**Problem.** An electron hops along an infinite tight-binding chain, starting from a state spread over two neighbouring sites. Energies $x$ are measured in half bandwidths, so the band fills $[-1,1]$. The Lanczos method maps this system onto a new chain whose squared hoppings $b_n^2$ can be calculated from the spectral moments $m_k=\langle x^k\rangle$.

For each order $n$ separately, lower $m_{2n}$ by one part in $2^{53}$, the unit roundoff of double precision. Keep all other moments and the arithmetic exact. Why does $b_n^2$ stay almost unharmed for so long, then lose its positive sign within a few orders?

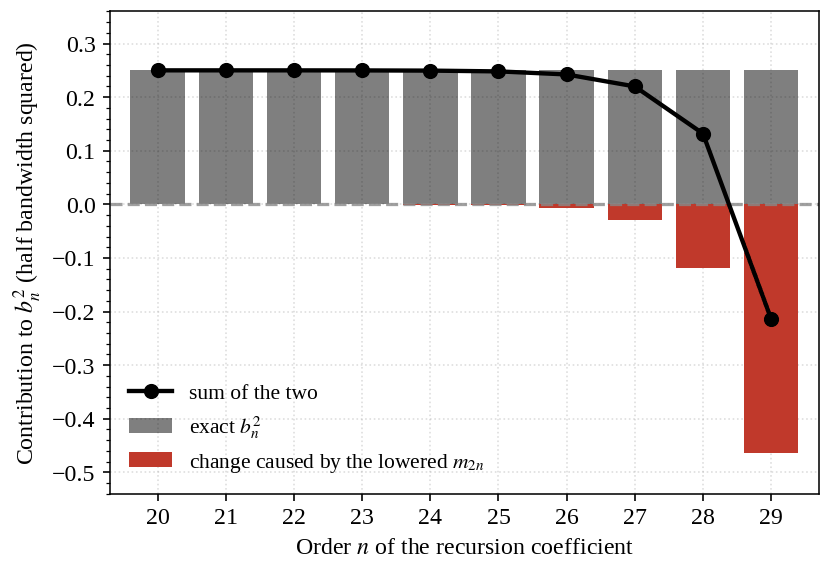

**Step 1: find what changes.** The grey bars keep the same height throughout, so the growing damage must come from the red ones. Compare the last two red bars: about $-0.12$ and $-0.46$, a ratio of roughly 3.8. Smaller bars of the same progression lie to the left, soon too thin to see.

**Step 2: explain the ratio.** Let $h_n$ be the mean square of the part of $x^n$ that no combination of lower powers can reproduce. Then

$$b_n^2=\frac{h_n}{h_{n-1}},\qquad h_n=m_{2n}-(\text{terms from lower moments}).$$

Lowering $m_{2n}$ by $\delta\,m_{2n}$ therefore lowers $h_n$ by the same amount, and the red bar is

$$-\frac{\delta\,m_{2n}}{h_{n-1}},\qquad \delta=2^{-53}.$$

From one order to the next, $h$ is multiplied by the grey height. The moment $m_{2n}$ shrinks by only about 2%, because the states near the band edges, where $|x|\approx1$, sustain it. The red bar must then grow by the reciprocal of the grey height, less 2%. Work this out from the figure: it agrees with the ratio in step 1 within reading accuracy.

The healthy, constant hopping is thus what drives the amplification. Each new power of $x$ contains less that is new, while its moment hardly shrinks.

**Step 3: interpret the sign.** Find the first black point below the dashed line and call its order $n^*$. There, the subtracted amount exceeds the whole of $h_n$. A mean square cannot be negative, so no spectrum with positive weights has these moments. The altered list has stopped describing any quantum system.

**Step 4: buy more precision.** Halve $\delta$, which is one extra bit. At $n^*$ the red bar shrinks to about $-0.23$, and the sum becomes slightly positive. At the next order the bar would be about $0.23\times3.9\approx0.9$ deep, and the sign is lost again.

Since $\log_2 3.9\approx2$, each further order costs about two bits in the long run. Positivity survives only while the precision of the moment keeps pace with the shrinking $h_n$.